An experiment usually reports a population: one number, from one initial state. The numerical analysis of a time-stepping scheme bounds something else, the spectral norm of the difference between the computed and exact propagators, which covers every initial state at once. To turn a tolerance on the first into a tolerance on the second, one needs an exchange rate. A two-level model in a rotating field, with a 2 eV gap, 2.5 eV photons and 0.5 eV coupling, has an exact solution and lets us find it. The runs use two fourth-order propagators, Magnus and commutator-free (CF), and a deliberately broken version of each: one lacks its commutator, the other has its two exponentials swapped.

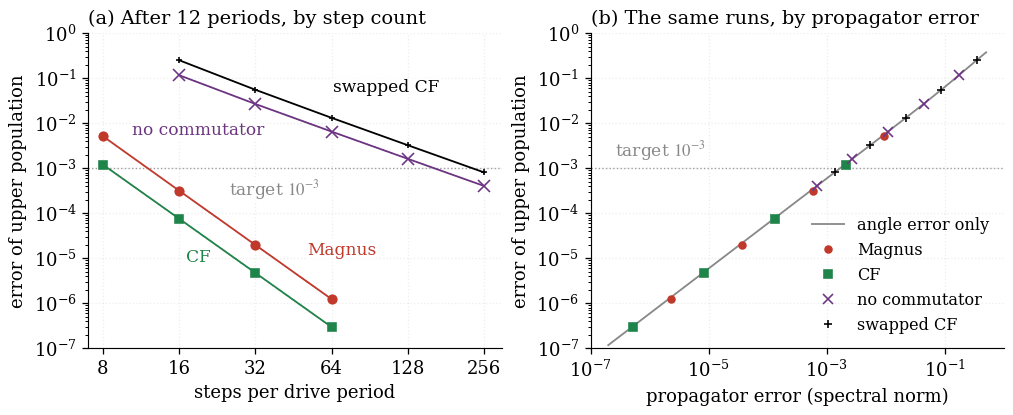

In panel (b), follow the dotted target line to the grey line and read the propagator error below the crossing. Dividing $10^{-3}$ by that reading gives the exchange rate, which can also be had from the physics alone.

Starting from the lower level, the exact upper population is $P=0.8\sin^2\theta$, where the Rabi angle $\theta$ grows steadily with time. If a run gets only this angle wrong, by a small $\delta$, its propagator error is $\delta$ and its population error is $|dP/d\theta|\,\delta$, with

$$\left|\frac{dP}{d\theta}\right|=2\sqrt{P(0.8-P)}.$$

After twelve periods $P=0.6675$, so the rate is $2\sqrt{0.6675\times0.1325}\approx0.595$. Your reading should agree to within the precision of the axis.

That all four schemes lie close to this line says what kind of mistake they make. In the frame rotating with the field, the exact Hamiltonian is constant and each step repeats the same small error. The part that changes the Rabi frequency accumulates in $\theta$; the part that tilts the rotation axis does not build up in this way. After twelve periods, the clock error dominates.

The line therefore converts errors without revealing their origin. Look at the green square just right of the crossing and the black plus just left of it: a correct scheme with coarse steps and a faulty one with very fine steps, almost equally accurate. Panel (a) separates them by slope. Doubling the step count divides the error by about 16 for the correct schemes, but by only about 4 for the broken ones.

The exchange rate belongs to the stopping time as much as to the model. Stop at a Rabi maximum, $P=0.8$, and it vanishes. An angle error of $2\times10^{-3}$ would then shift the population by only $0.8\,\delta^2\approx3\times10^{-6}$, leaving any axis tilt to set the visible error. A population converged at such a moment says little about the propagator, and the same run stopped a quarter of a Rabi cycle later could miss a target it had seemed to meet easily.